Worked problem: the Weiss field of a three-orbital metal

Statement

A model for the t2g electrons of SrVO₃ has three degenerate orbitals and one electron per site. The six combinations of orbital and spin, called flavours and labelled a, each have the filling n = 1/6. With the chemical potential μ included, the Hamiltonian is

H = ∑_ij,a t_ij c†_ia c_ja + ∑_i [H_int(i) − μN_i],  (1)

where N_i counts the electrons on site i and H_int(i) = (U/2)N_i(N_i − 1). The sites form a Bethe lattice, a tree in which each site has z neighbours. The hopping is t_ij = −t*/√z between neighbours and zero otherwise, with an assumed t* = 0.6 eV. The limit z → ∞ is taken at fixed temperature T. The state is homogeneous and breaks no symmetry, so one-particle functions are diagonal in flavour and equal for all six flavours.

For T → 0 the model is assumed to be a Fermi liquid that obeys Luttinger's theorem, with the self-energy

Σ(iω) = Σ(0) + (1 − 1/Z)iω + O(ω²).  (2)

The assumed values Σ(0) = 2.0 eV and Z = 0.5 take the place of a value of U. All numerical results are those of this model.

(a) Integrate out all sites but one, and show that the result is an Anderson impurity model.

(b) Derive the self-consistency condition and its form on the Bethe lattice.

(c) At T = 0, find μ, the hybridization width Γ at the Fermi level, and the slope of Γ there.

(d) Evaluate the Weiss field at ω = 0.1 eV in two ways, using (2) without its O(ω²) term.

Conventions: ħ = 1 and β = 1/(k_B T). Green functions are G_ij(τ) = −⟨T_τ c_i(τ)c†_j(0)⟩, with transform ∫₀^β dτ e^(iωτ) G_ij(τ). The Matsubara energies ω are odd multiples of π/β and become continuous at T = 0. Retarded functions follow from iω → E + i0, with E measured from μ.

Solution

(a) The cavity and the impurity

Choose a site o. The lattice with o and its bonds removed is the cavity system, marked by a superscript (o). In Grassmann fields the action is the sum of the action of site o, that of the cavity system, and the coupling

S_c = ∑_a ∫₀^β dτ (c̄_oa η_a + η̄_a c_oa),  η_a = ∑_i t_oi c_ia.

Integrating over the cavity fields adds −ln⟨exp(−S_c)⟩ to the action of site o, the average being taken in the cavity system. Expand this logarithm in cumulants. By particle conservation each term contains m fields η and m fields η̄.

Removing o splits the tree into z independent branches, each containing one neighbour of o. A cumulant vanishes unless all its fields belong to the same branch. The term of order m is therefore a sum of z equal contributions with 2m hopping factors each, and it scales as

z(t*/√z)^(2m) = t*^(2m) z^(1−m).

Terms with m ≥ 2 vanish as z → ∞. The term m = 1 is

−⟨S_c²⟩/2 = −∑_a ∬ dτ dτ′ c̄_oa(τ)⟨η_a(τ)η̄_a(τ′)⟩c_oa(τ′).

Define the hybridization function Δ(τ − τ′) = −⟨η_a(τ)η̄_a(τ′)⟩. Adding the action of site o gives

S_eff = −∑_a ∬ dτ dτ′ c̄_oa(τ) G₀⁻¹(τ − τ′) c_oa(τ′) + ∫ dτ H_int(o),  (3)

with the Weiss field

G₀⁻¹(iω) = iω + μ − Δ(iω),  Δ = ∑_ij t_oi G^(o)_ij t_jo.  (4)

Since Δ is the Green function of the operator η, it has a Lehmann representation

Δ(iω) = ∫ dE Γ(E)/[π(iω − E)],  Γ(E) = −Im Δ(E + i0) ≥ 0.

Now couple one interacting site to free bath levels E_l with amplitudes V_l:

H_A = H_int − μN + ∑_l,a [E_l b†_la b_la + V_l(c†_a b_la + b†_la c_a)].  (5)

The bath is Gaussian, so its cumulant series ends at m = 1. Integrating it out gives (3) with Δ = ∑_l V_l²/(iω − E_l). Because Γ is non-negative, the bath can be chosen so that π∑_l V_l² δ(E − E_l) = Γ(E). The Anderson model (5) then has the same local correlation functions as site o.

(b) Self-consistency

For z → ∞, with a local interaction and hopping scaled as 1/√z, the self-energy is diagonal in the sites (the locality theorem of infinite dimensions). Put ζ = iω + μ − Σ(iω). The lattice Green function is the matrix Ĝ = M⁻¹, where M = ζ − t̂ and t̂ has the elements t_ij. Its local element is

G = G_oo = ∫ dε ρ(ε)/(ζ − ε),  (6)

where ρ is the local density of states of t̂, normalized to one.

Removing o takes one of the z terms out of the hybridization function of each neighbour. This change is of order 1/z, so in the limit the cavity system has the same Σ. Its Green function is then the inverse of M with row and column o deleted:

G^(o)_ij = G_ij − G_io G_oj/G_oo.  (7)

To prove (7), multiply its right side by M_ki, with k ≠ o and j ≠ o, and sum over i ≠ o. The right side vanishes at i = o, so the sum may be extended to all sites. It gives δ_kj − δ_ko G_oj/G_oo = δ_kj, as required.

From MĜ = ĜM = 1 follow t̂Ĝ = Ĝt̂ = ζĜ − 1 and t̂Ĝt̂ = ζ²Ĝ − ζ − t̂. Insert (7) in (4) and use t_oo = 0:

Δ = (ζ²G − ζ) − (ζG − 1)²/G = ζ − 1/G.  (8)

With (4) and the definition of ζ this becomes

G₀⁻¹ = Σ + 1/G.  (9)

The impurity Green function equals G by part (a), so (9) is the Dyson equation of the impurity, and the impurity and lattice self-energies coincide. The equations are now closed: Σ determines G through (6) and G₀ through (9), and the action (3) must return the same Σ.

On the Bethe lattice G^(o)_ij vanishes between different neighbours of o, and G^(o)_ii → G as z → ∞. The sum in (4) has z equal terms, so

Δ = t*²G.  (10)

Equations (8) and (10) give t*²G² − ζG + 1 = 0. Hence

G = [ζ − √(ζ² − 4t*²)]/(2t*²),  ρ(ε) = √(4t*² − ε²)/(2πt*²).  (11)

The root is the one with Im G < 0 for Im ζ > 0. The density of states follows as −Im G/π at ζ = ε + i0, for |ε| ≤ 2t*. The bare bandwidth is 4t* = 2.4 eV. At large ω, G → 1/(iω), so (10) fixes the total coupling to the bath: ∑_l V_l² = t*² = 0.36 eV².

(c) The bath at the Fermi level

For a local self-energy, Luttinger's theorem states that n is the integral of ρ up to ε_F = μ − Σ(0). Substitute ε = −2t* cos θ, so that ρ dε = (2/π) sin²θ dθ, and write ε_F = −2t* cos φ. Then

n = (φ − sin φ cos φ)/π.  (12)

The right side rises monotonically from 0 to 1 as φ goes from 0 to π. For n = 1/6 its root is φ = 0.9845 rad, which gives

ε_F = −2 × 0.6 eV × 0.5533 = −0.664 eV,

μ = ε_F + Σ(0) = 1.336 eV.

The bare impurity level in (5) lies at −μ, that is, 1.336 eV below the Fermi level.

On the real axis, (2) gives ζ = ε_F + E/Z to first order in E. With ζ = −2t* cos θ, equations (10) and (11) reduce to Δ = −t* e^(iθ), so Γ = t* sin θ. At E = 0 we have θ = φ and dθ/dE = 1/(2Zt* sin φ). Therefore

Γ(0) = t* sin φ = 0.500 eV,

dΓ/dE at E = 0 equals (cot φ)/(2Z) = 0.664.  (13)

The slope is a ratio of two energies and has no unit. By (10), the local spectral function per flavour at the Fermi level is Γ(0)/(πt*²) = 0.442 eV⁻¹, which equals ρ(ε_F).

The width Γ(0) is fixed by t* and the filling, and is independent of Z and Σ(0). The slope is 1/Z times the value 0.332 of the non-interacting model at the same filling. The self-consistent bath thus depends on the interaction of the site that it surrounds.

How does the interaction change the bath near the Fermi level? The figure shows Γ(E) at t* = 0.6 eV and n = 1/6 for the non-interacting model and for Z = 0.5, the latter from (2) without its O(ω²) term and hence reliable only to first order in E, where it follows its tangent. Both curves pass through Γ(0) = 0.500 eV, but the interaction raises the slope there from 0.332 to 0.664.

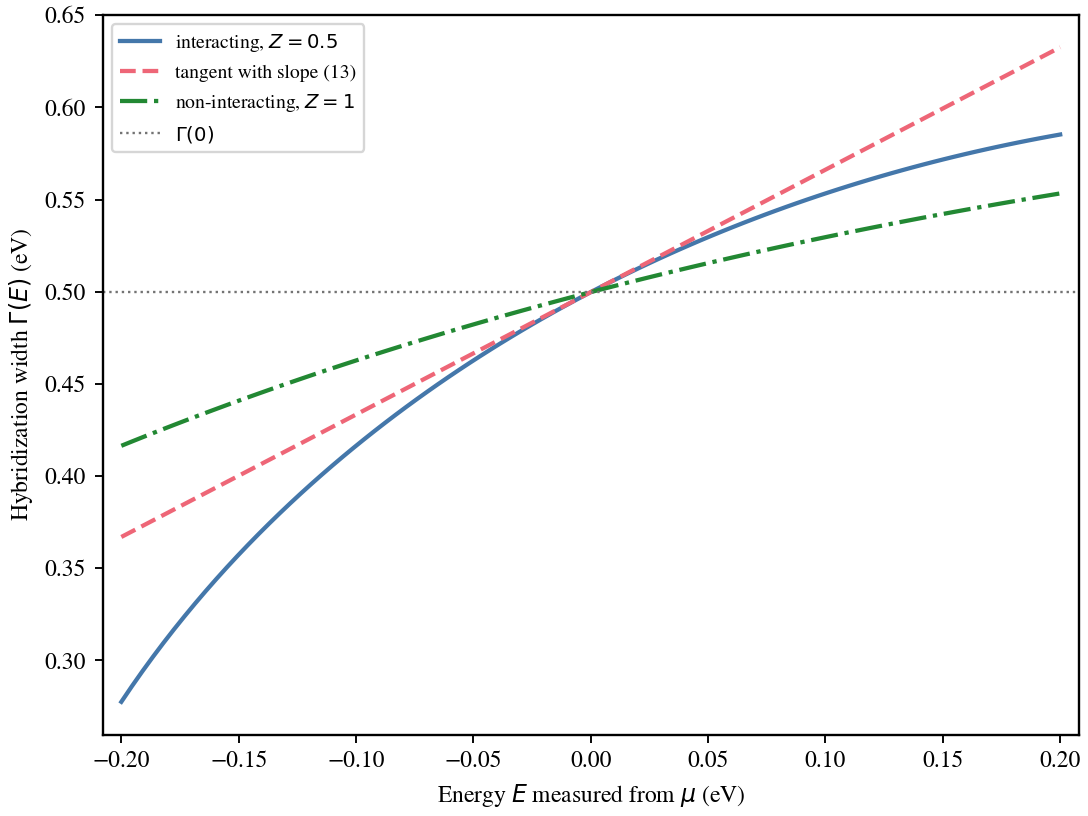

(d) The Weiss field

At ω = 0.1 eV the truncated form of (2) gives

Σ = (2.000 − 0.100 i) eV,

ζ = ε_F + iω/Z = (−0.664 + 0.200 i) eV.

The first way uses the Bethe relation. Equations (11) and (10) give

G = −(0.743 + 1.149 i) eV⁻¹,

Δ = t*²G = −(0.267 + 0.414 i) eV,

and (4) yields

G₀⁻¹ = iω + μ − Δ = (1.603 + 0.514 i) eV.

The second way uses the general condition (9). Numerical integration of (6) with the semicircular ρ gives

1/G = (−0.397 + 0.614 i) eV,

and adding the self-energy gives the same Weiss field,

G₀⁻¹ = Σ + 1/G = (1.603 + 0.514 i) eV.